**Lecturer:** We shall write the amplitude for a fast particle scattered by a fixed potential as an integral over impact parameters. The particle has mass $m$, kinetic energy $E$, speed $v$ and wave number $k$, and it arrives along $+z$. Its potential energy $V(r)$ is real and spherically symmetric, with largest magnitude $V_0$. It varies smoothly on a length $a$ and falls off at least exponentially beyond that distance. We leave out spin and excitation of the target, and take the wave equation to be

$$(\nabla^2+k^2)\psi=U\psi,\qquad U=\frac{2k}{\hbar v}\,V.\tag{1}$$

**Student:** With $\hbar k=mv$ that gives $U=(2m/\hbar^2)\,V$, which is the Schrödinger equation. But you intend to apply it to 200 keV electrons. What becomes of it with relativistic kinematics?

**Lecturer:** Start from the Klein–Gordon equation for an electrostatic potential energy $V$ and total energy $W=E+mc^2$:

$$-\hbar^2c^2\nabla^2\psi=\left[(W-V)^2-m^2c^4\right]\psi .$$

Put $\hbar ck=\sqrt{W^2-m^2c^4}$ and $v=\hbar kc^2/W$. Expanding the square gives the form (1) with

$$U=\frac{2WV-V^2}{\hbar^2c^2}=\frac{2k}{\hbar v}\,V\left(1-\frac12\,\frac{V}{W}\right).$$

We drop the second term in the bracket, and we shall estimate its effect on the phase below. Equation (1) then holds with the relativistic $k$ and $v$.

**Student:** The sign of an imaginary part will depend on your conventions. How is the amplitude defined?

**Lecturer:** The time factor is $e^{-iWt/\hbar}$, and at large distance $\psi\to e^{ikz}+f\,e^{ikr}/r$, so that $d\sigma/d\Omega=|f|^2$. The outgoing Green function turns (1) into

$$\psi(\mathbf r)=e^{ikz}-\frac1{4\pi}\int\frac{e^{ik|\mathbf r-\mathbf r'|}}{|\mathbf r-\mathbf r'|}\,U(r')\,\psi(\mathbf r')\,d^3r' .$$

Far from the target, $|\mathbf r-\mathbf r'|\to r-\hat{\mathbf r}\cdot\mathbf r'$. With the outgoing wave vector $\mathbf k'=k\hat{\mathbf r}$, the coefficient of $e^{ikr}/r$ is

$$f=-\frac1{4\pi}\int e^{-i\mathbf k'\cdot\mathbf r}\,U(r)\,\psi(\mathbf r)\,d^3r .\tag{2}$$

**Student:** That still contains the unknown $\psi$.

**Lecturer:** It does, but multiplied by $U$, so we need $\psi$ just in the region of the potential. Write $\mathbf r=(\mathbf b,z)$, where the impact parameter $\mathbf b$ is perpendicular to the beam, and factor out the incident wave: $\psi=e^{ikz}\phi$. The $k^2$ terms cancel in (1), leaving

$$2ik\,\partial_z\phi+\nabla^2\phi=U\phi .\tag{3}$$

The eikonal approximation consists in dropping $\nabla^2\phi$. The resulting envelope $\phi_0$ obeys

$$2ik\,\partial_z\phi_0=U\phi_0 ,\tag{4}$$

with $\phi_0\to1$ far upstream. This is a first-order equation along each straight line of fixed $\mathbf b$. Since $U/2k=V/\hbar v$, its solution is

$$\phi_0=e^{iS},\qquad S(\mathbf b,z)=-\frac1{\hbar v}\int_{-\infty}^{z}V\!\left(\sqrt{b^2+z'^2}\right)dz' .\tag{5}$$

**Student:** You have thrown away the highest derivative in the equation. I want to see the size of what you lost.

**Lecturer:** Put $\phi=\phi_0(1+w)$ in (3) and use (4). The correction $w$ obeys

$$2ik\,\phi_0\,\partial_zw=-\nabla^2\left[\phi_0(1+w)\right].$$

For a first iteration, set $w=0$ on the right. Because $\nabla^2e^{iS}=\left[i\nabla^2S-(\nabla S)^2\right]e^{iS}$, we obtain

$$w=-\frac1{2k}\int_{-\infty}^{z}\left[\nabla^2S+i(\nabla S)^2\right]dz' .$$

By (5), $S$ is of order $g=V_0a/\hbar v$. Each derivative brings a factor $1/a$, and the path through the potential has a length of order $a$. The real part of $w$, which changes the modulus of the wave, is therefore of order $g/ka$. The imaginary part, which changes its phase, is of order $g^2/ka$. The terms $\nabla^2w$ and $\nabla S\cdot\nabla w$, omitted in this iteration, are of order $1/ka$ and $g/ka$ relative to $k\,\partial_zw$. All these quantities are small if

$$ka\gg1,\qquad \frac{g}{ka}=\frac{V_0}{\hbar kv}\ll1,\qquad \frac{g^2}{ka}\ll1 .\tag{6}$$

The energy $\hbar kv=E(E+2mc^2)/(E+mc^2)$ lies between $E$ and $2E$, so the second condition means $V_0\ll E$.

**Student:** Doesn't the third condition follow from a short wavelength and a weak potential?

**Lecturer:** No. Take $g=\sqrt{ka}$ and let $ka$ grow. The first two conditions are met ever better, while the phase correction stays of order one. On the other hand, (6) does not require $g\ll1$: at large $ka$ the phase $S$ itself may be of order one or more.

The third condition also covers the relativistic term we dropped. That term changes the phase by $(1/2\hbar v)\int(V^2/W)\,dz$, which is of order $gV_0/W=(v/c)^2g^2/ka$.

**Student:** Behind the target $S$ still depends on $\mathbf b$, so your integral for $w$ keeps growing with $z$. And $\phi_0$ contains no outgoing spherical wave. How can it give a scattering amplitude?

**Lecturer:** We insert it in (2), where the factor $U$ confines the integral to $|z|$ of order $a$. The propagation from there to the detector has been done by the Green function. Define the wave-vector transfer $\mathbf q=\mathbf k'-k\hat{\mathbf z}$, whose magnitude at scattering angle $\theta$ is $q=2k\sin(\theta/2)$. Then

$$f=-\frac1{4\pi}\int d^2b\;e^{-i\mathbf q_\perp\cdot\mathbf b}\int_{-\infty}^{\infty}dz\;e^{-iq_zz}\,U\phi_0 ,$$

with

$$q_z=k(\cos\theta-1)=-\frac{q^2}{2k},\qquad q_\perp=k\sin\theta=q\cos\frac\theta2 .$$

Now add a premise on the angle:

$$\frac{q^2a}{2k}\ll1,\qquad\text{that is,}\qquad ka\,\theta^2\ll1 .\tag{7}$$

It allows us to replace $e^{-iq_zz}$ by 1. We may also replace $q_\perp$ by $q$, because the resulting change of phase, $(q-q_\perp)a\approx(q^2a/2k)(\theta/4)$, is smaller again by the factor $\theta/4$. By (4), the integrand in $z$ is now a derivative:

$$\int_{-\infty}^{\infty}U\phi_0\,dz=2ik\Big[\phi_0\Big]_{-\infty}^{\infty}=2ik\left[e^{i\chi(b)}-1\right].$$

Here $\chi$ is the phase $S$ accumulated over the whole line:

$$\chi(b)=-\frac1{\hbar v}\int_{-\infty}^{\infty}V\!\left(\sqrt{b^2+z^2}\right)dz .\tag{8}$$

An attractive potential gives a positive $\chi$. In this approximation the target is a phase object: it multiplies the incident wave by $e^{i\chi(b)}$, a factor of modulus one. The amplitude becomes

$$f=-\frac{ik}{2\pi}\int e^{-i\mathbf q\cdot\mathbf b}\left[e^{i\chi(b)}-1\right]d^2b ,$$

with $\mathbf q$ taken in the plane of $\mathbf b$. Since $\chi$ is independent of the azimuth $\varphi$ of $\mathbf b$, we can use $\int_0^{2\pi}e^{-iqb\cos\varphi}d\varphi=2\pi J_0(qb)$, where $J_0$ is the Bessel function of order zero. The result, under conditions (6) and (7), is the eikonal amplitude

$$\boxed{f(q)=-ik\int_0^\infty b\,J_0(qb)\left[e^{i\chi(b)}-1\right]db .}\tag{9}$$

**Student:** The partial-wave series has twice a phase shift in its exponent:

$$f=\frac1{2ik}\sum_{l=0}^\infty(2l+1)\left(e^{2i\eta_l}-1\right)P_l(\cos\theta).$$

Your exponent has a single $\chi$. Have you lost a factor of two?

**Lecturer:** Set $b=(l+\tfrac12)/k$. Successive values of $b$ differ by $1/k$, which by (6) is small compared with both $a$ and $a/g$, so the sum may be replaced by $k\int db$. For large $l$ and small $\theta$, the Legendre polynomial tends to $J_0\big((l+\tfrac12)\theta\big)\approx J_0(qb)$. With $2l+1=2kb$ the prefactor becomes $2k^2b/2ik=-ikb$. The series thus turns into (9), provided that

$$\chi(b)=2\eta_l .\tag{10}$$

We can check this separately. The WKB phase shift, with $l(l+1)$ replaced by $(l+\tfrac12)^2=k^2b^2$ and with turning point $r_0$, is

$$\eta_l=\lim_{L\to\infty}\left[\int_{r_0}^{L}\sqrt{k^2-U-\frac{k^2b^2}{r^2}}\,dr-\int_b^{L}\sqrt{k^2-\frac{k^2b^2}{r^2}}\,dr\right].$$

Expand to first order in $U$. The shift of the turning point contributes nothing at this order, because the integrand vanishes there. Substituting $z=\sqrt{r^2-b^2}$ gives

$$\eta_l=-\frac1{2k}\int_b^\infty\frac{U\,r\,dr}{\sqrt{r^2-b^2}}=-\frac1{\hbar v}\int_0^\infty V\,dz=\frac{\chi(b)}2 .$$

The phase shift is the integral over half of the line, and $\chi$ is the integral over all of it.

**Student:** For a weak potential you must recover the first Born amplitude. But that is a three-dimensional Fourier transform, and (9) is two-dimensional.

**Lecturer:** The first Born amplitude is (2) with $\psi=e^{ikz}$:

$$f_B=-\frac1{4\pi}\int e^{-i\mathbf q\cdot\mathbf r}\,U(r)\,d^3r .$$

For a spherical potential this integral is independent of the direction of $\mathbf q$, so we may evaluate it with $\mathbf q$ perpendicular to $z$. The $z$ integral is then $\int U\,dz=-2k\chi$, and the azimuthal integral gives

$$f_B(q)=k\int_0^\infty b\,J_0(qb)\,\chi(b)\,db .\tag{11}$$

This is what (9) becomes when $e^{i\chi}-1$ is replaced by $i\chi$. We can also bound the difference. For real $\chi$, Taylor's theorem gives $|e^{i\chi}-1-i\chi|\le\chi^2/2$, and $|J_0|\le1$. Hence

$$|f-f_B|\le\frac k2\int_0^\infty b\,\chi^2\,db ,$$

which is of second order in the potential.

**Student:** Then I have two objections about flux. A factor of modulus one removes nothing from the beam, so why is there a cross section at all? And (11) is real, so it fails the optical theorem. Why should (9) do better?

**Lecturer:** The scattered wave is the difference between the transmitted and the incident wave. That difference is $e^{i\chi}-1$, which does not vanish merely because $|e^{i\chi}|=1$. Let us compute the total cross section $Q=\int|f|^2d\Omega$ from it. Differentiating $q^2=2k^2(1-\cos\theta)$ gives $d\Omega=2\pi q\,dq/k^2$, so

$$Q=\frac{2\pi}{k^2}\int_0^{2k}|f(q)|^2\,q\,dq .$$

**Student:** That runs over all angles, and you derived (9) for small ones.

**Lecturer:** The function $e^{i\chi}-1$ varies on the length $a$ if $g<1$, and on $a/g$ if $g>1$. Its transform is therefore concentrated at $q$ up to the order of $\max(1,g)/a$. There $q^2a/k$ is at most of order $\max(1,g^2)/ka$, which is small by (6). The range that carries the integral thus satisfies (7) and lies far below $2k$, so we may use (9) and extend the upper limit to infinity.

Parseval's theorem for the Hankel transform says that, if $H(q)=\int_0^\infty bJ_0(qb)h(b)\,db$ and $h$ is square integrable over the plane, then $\int_0^\infty|H|^2q\,dq=\int_0^\infty|h|^2b\,db$. Take $h=e^{i\chi}-1$, so that $f=-ikH$. For real $\chi$ we have $|h|^2=2(1-\cos\chi)$, and therefore

$$Q=4\pi\int_0^\infty b\left[1-\cos\chi(b)\right]db .\tag{12}$$

Now put $q=0$ in (9). Since $J_0(0)=1$ and $-i(e^{i\chi}-1)=\sin\chi+i(1-\cos\chi)$,

$$\operatorname{Im}f(0)=k\int_0^\infty b\left[1-\cos\chi(b)\right]db .$$

Comparison with (12) gives the optical theorem,

$$Q=\frac{4\pi}{k}\operatorname{Im}f(0).\tag{13}$$

For small $\chi$, both sides begin with $Q_B=2\pi\int_0^\infty b\chi^2db$, which by Parseval's theorem is the cross section of (11). On the right this comes from the second-order term of $f$, which the first Born amplitude lacks.

**Student:** Then apply it to the gold atom. I would take the screened Coulomb energy $-Z\alpha\hbar c\,e^{-r/R}/r$, with atomic number $Z$, fine-structure constant $\alpha$ and screening length $R$. But that is unbounded at the origin, against your premise.

**Lecturer:** We therefore take a bounded model, the Gaussian well

$$V(r)=-V_0\,e^{-r^2/a^2},$$

and give it the same volume integral and the same mean-square radius, weighted with $V$, as your potential. The volume integrals are $-4\pi Z\alpha\hbar cR^2$ for yours and $-\pi^{3/2}V_0a^3$ for mine. The mean-square radii are $6R^2$ and $3a^2/2$. Equating them gives

$$a=2R,\qquad V_0=\frac{Z\alpha\hbar c}{\sqrt\pi\,a}.$$

The Gaussian integral in (8) then yields

$$\chi(b)=\chi_0\,e^{-b^2/a^2},\qquad \chi_0=\frac{\sqrt\pi\,V_0a}{\hbar v}=\frac{Z\alpha c}{v}.$$

Expand $e^{i\chi}-1$ in powers of $\chi$ and integrate (9) term by term, using

$$\int_0^\infty b\,J_0(qb)\,e^{-nb^2/a^2}db=\frac{a^2}{2n}\,e^{-q^2a^2/4n}.$$

The result is the absolutely convergent series

$$f(q)=-\frac{ika^2}{2}\sum_{n=1}^\infty\frac{(i\chi_0)^n}{n\,n!}\,e^{-q^2a^2/4n}.\tag{14}$$

Its first term is $f_B=\tfrac12ka^2\chi_0\,e^{-q^2a^2/4}$. In (12), substitute $t=\chi_0e^{-b^2/a^2}$, for which $b\,db=-a^2dt/2t$:

$$Q=2\pi a^2\int_0^{\chi_0}\frac{1-\cos t}{t}\,dt=2\pi a^2\left[\gamma_E+\ln\chi_0-\operatorname{Ci}(\chi_0)\right].\tag{15}$$

Here $\gamma_E$ is Euler's constant and $\operatorname{Ci}$ is the cosine integral. The Born cross section is $Q_B=\pi a^2\chi_0^2/2$.

**Student:** Show me that the conditions hold before you evaluate anything.

**Lecturer:** Take electrons with $E$ = 200 keV, the atomic number $Z$ = 79 of gold, and an assumed screening length $R$ = 0.02 nm. The results below belong to this Gaussian model of the atom. The kinematics give $v/c$ = 0.695 and $k$ = 2505 nm⁻¹. The well has $a$ = 0.040 nm and $V_0$ = 1.60 keV, so $g$ = 0.468. The three quantities in (6) are

- $ka$ = 100,
- $V_0/\hbar kv$ = 0.00467,
- $g^2/ka$ = 0.00218.

We go up to $qa$ = 3, where the quantity in (7) is $q^2a/2k$ = 0.045. The phase on the axis is $\chi_0$ = 0.829 rad. Summing (14) gives:

| $qa$ | $\theta$ (rad) | $\lvert f\rvert$ (nm) | $\arg f$ (rad) | $f_B$ (nm) |
|---|---|---|---|---|
| 0 | 0 | 1.63 | 0.206 | 1.66 |
| 1 | 0.00998 | 1.27 | 0.234 | 1.29 |
| 2 | 0.0200 | 0.602 | 0.341 | 0.611 |
| 3 | 0.0299 | 0.181 | 0.629 | 0.175 |

**Student:** In every row the Born amplitude is within a twentieth of $|f|$. What has keeping the whole exponential gained?

**Lecturer:** It supplies the phase of the amplitude, which is zero for $f_B$ and rises from 0.206 rad to 0.629 rad down the table. In the forward direction that phase gives $\operatorname{Im}f(0)$ = 0.335 nm, so the optical theorem (13) yields $Q$ = 0.00168 nm². The closed form (15) gives the same value, 0.00168 nm², and the Born cross section, 0.00173 nm², exceeds it by 2.9 percent.

The total cross section (15) is plotted with $Q_B$ against $\chi_0$, for wells of varying depth at fixed $a$ = 0.040 nm and $E$ = 200 keV. The two agree for a weak well and have only begun to part at our value for gold, $\chi_0$ = 0.829. Beyond it $Q_B$ keeps growing as $\chi_0^2$, while $Q$ goes over to logarithmic growth because $|e^{i\chi}-1|$ cannot exceed 2; at $\chi_0=5$, where $g^2/ka$ is still only 0.079, the Born value is 2.6 times the eikonal one.

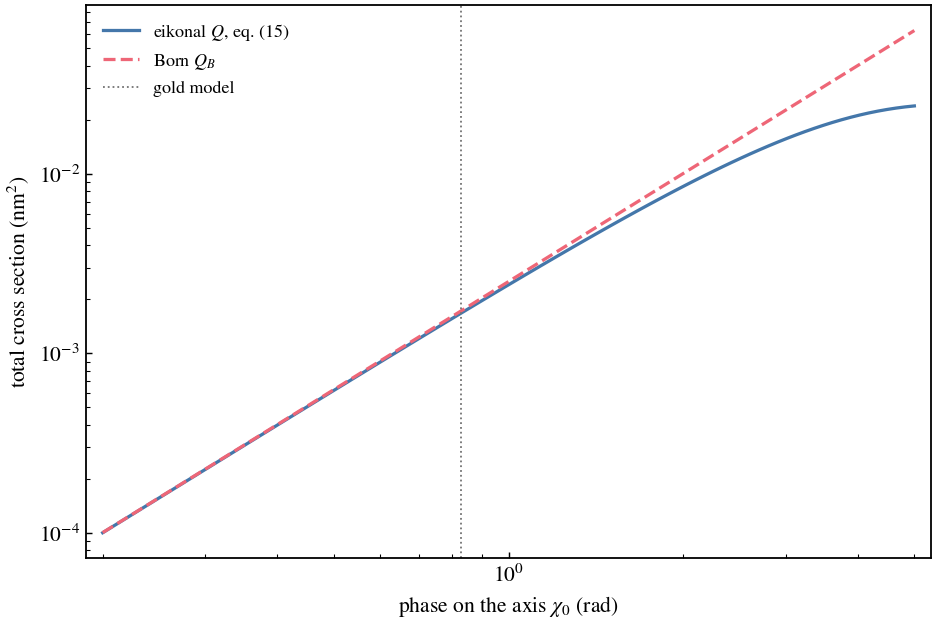

